# Stripes pre-empt uniform negative capacitance

**Problem.** A model of a Hf$_{0.5}$Zr$_{0.5}$O$_2$ film with a very small lateral gradient coefficient $g$ fills $|z|<t/2$. On each face, a dielectric (thickness $d$, relative permittivity $\varepsilon_d$) separates it from a grounded ideal electrode. The layers hold no free charge, and nothing depends on $y$. The polarisation $P$ points along $z$, with energy density

$$f=\tfrac12aP^2+\tfrac12g(\partial_xP)^2$$

near $P=0$. The background relative permittivities are $\varepsilon_x,\varepsilon_z$.

Assume these model values: $t$ = 10 nm, $d$ = 1 nm, $\varepsilon_d$ = 4, $\varepsilon_x$ = 25, $\varepsilon_z$ = 20, $g$ = 1.0 × 10⁻¹¹ m³/F. As $a$ decreases, where does $P=0$ first become unstable? Is it stable at an assumed $a$ = −1.0 × 10⁹ m/F?

## 1. Uniform polarisation

*Predict: can $P=0$ survive negative $a$?*

Continuity of $D_z$ and zero total voltage give the film's field,

$$E_z=a_uP,\qquad a_u=-\frac1{\varepsilon_0(\varepsilon_z+\varepsilon_dt/2d)}.$$

The restoring field $(a-a_u)P$ stabilises uniform perturbations for $a>a_u$. Within $a_u<a<0$, the film's capacitance per area, $(\varepsilon_0\varepsilon_z+1/a)/t$, is negative.

## 2. Stripes

*Predict: which equations admit a static modulation at threshold?*

With $\mathbf E=-\nabla\phi$, energy stationarity and Gauss's law read

$$aP-g\,\partial_x^2P=-\partial_z\phi,\qquad \varepsilon_0(\varepsilon_x\partial_x^2+\varepsilon_z\partial_z^2)\phi=\partial_zP.$$

Insert $\phi=\phi_0\cos qx\,\sin kz$ and $P\propto\cos qx\,\cos kz$. Eliminating the amplitudes gives

$$a=-gq^2-\frac{k^2}{\varepsilon_0(\varepsilon_xq^2+\varepsilon_zk^2)}.\tag{1}$$

*Predict: what fixes $k$?*

The faces do. Inside, $D_z=\varepsilon_0\varepsilon_x(q^2/k^2)\,\partial_z\phi$. In the upper dielectric, $\phi\propto\sinh q(t/2+d-z)$, so $D_z=\varepsilon_0\varepsilon_dq\coth(qd)\,\phi$ at the interface. Matching yields

$$\tan\frac{kt}2=\frac{\varepsilon_xq\tanh qd}{\varepsilon_dk}.\tag{2}$$

Potentials even in $z$ replace $\tan$ by $-\cot$ and need $k>\pi/t$; imaginary $k$ solves neither condition. Larger $k$ lowers $a$ in (1), so the lowest root of (2), below $\pi/t$, goes unstable first.

## 3. The first unstable period

*Predict: where does $k$ tend for fine stripes?*

Take $q\gg\pi/t$, in the sense that

$$\eta_1=\frac{\varepsilon_z\pi^2}{\varepsilon_xq^2t^2}\ll1,\qquad \eta_2=\frac{\varepsilon_d\pi}{\varepsilon_xqt\tanh qd}\ll1.$$

Then (2) gives $k\to\pi/t$, and (1) becomes

$$a=-gq^2-\frac{\pi^2}{\varepsilon_0\varepsilon_xt^2q^2}.$$

Gradient energy penalises fine stripes, electrostatic energy coarse ones. Setting $da/dq=0$ makes the two terms equal, locating the maximum:

$$\boxed{q_c^2=\frac{\pi/t}{\sqrt{g\varepsilon_0\varepsilon_x}},\qquad a_c=-\frac{2\pi}t\sqrt{\frac g{\varepsilon_0\varepsilon_x}}}$$

## 4. Numbers

*Predict: which threshold lies closer to zero?*

- $\sqrt{g\varepsilon_0\varepsilon_x}$ has units $\sqrt{(\mathrm{m^3/F})(\mathrm{F/m})}=\mathrm m$ and equals 0.0470 nm.
- $q_c$ = 2.58 nm⁻¹, so the period is $2\pi/q_c$ = 2.43 nm.
- $a_c$ = −1.34 × 10⁸ m/F, whereas $a_u$ = −2.82 × 10⁹ m/F.

At $q_c$, $\eta_1$ = 0.012 and $\eta_2$ = 0.020, both small as required. Maximising (1) numerically subject to (2) gives −1.31 × 10⁸ m/F, which differs from $a_c$ by 1.8%.

**Answer.** The assumed $a$ lies between $a_u$ and $a_c$: the model's $P=0$ state is stable against uniform perturbations but unstable to stripes. Uniform negative capacitance at $P=0$ survives for $a_c<a<0$, which is 4.7% of the window found in step 1. Since $|a_c|\propto\sqrt g$, a smaller gradient coefficient narrows it further.

Step 3 locates the minimum of the threshold $-a$, plotted here against $q$ for the assumed model values, both from (1) with the lowest root of (2) and in the fine-stripe limit. The curves nearly coincide around $q_c$ = 2.58 nm⁻¹, but for coarse stripes only the full result levels off at $-a_u$. A mode is unstable where $-a$ lies above the full curve, so the assumed $a$ = −1.0 × 10⁹ m/F destabilises a band of stripes around $q_c$ while uniform perturbations remain stable.

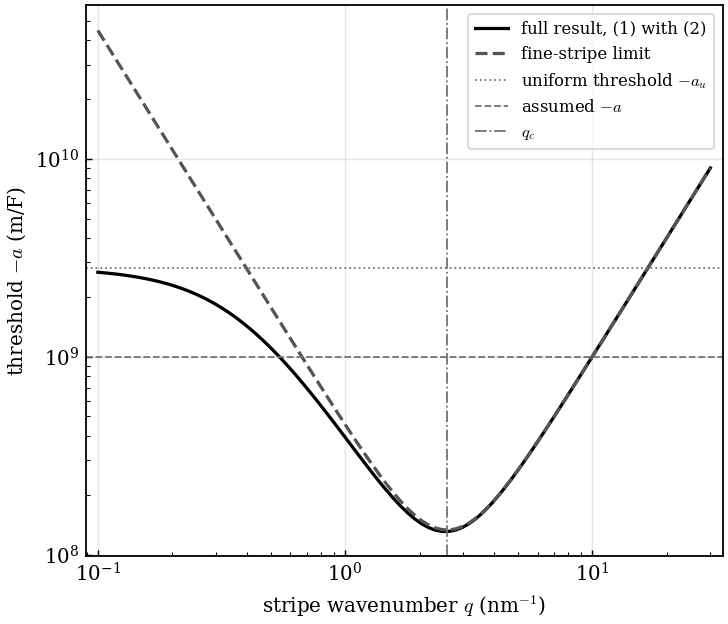

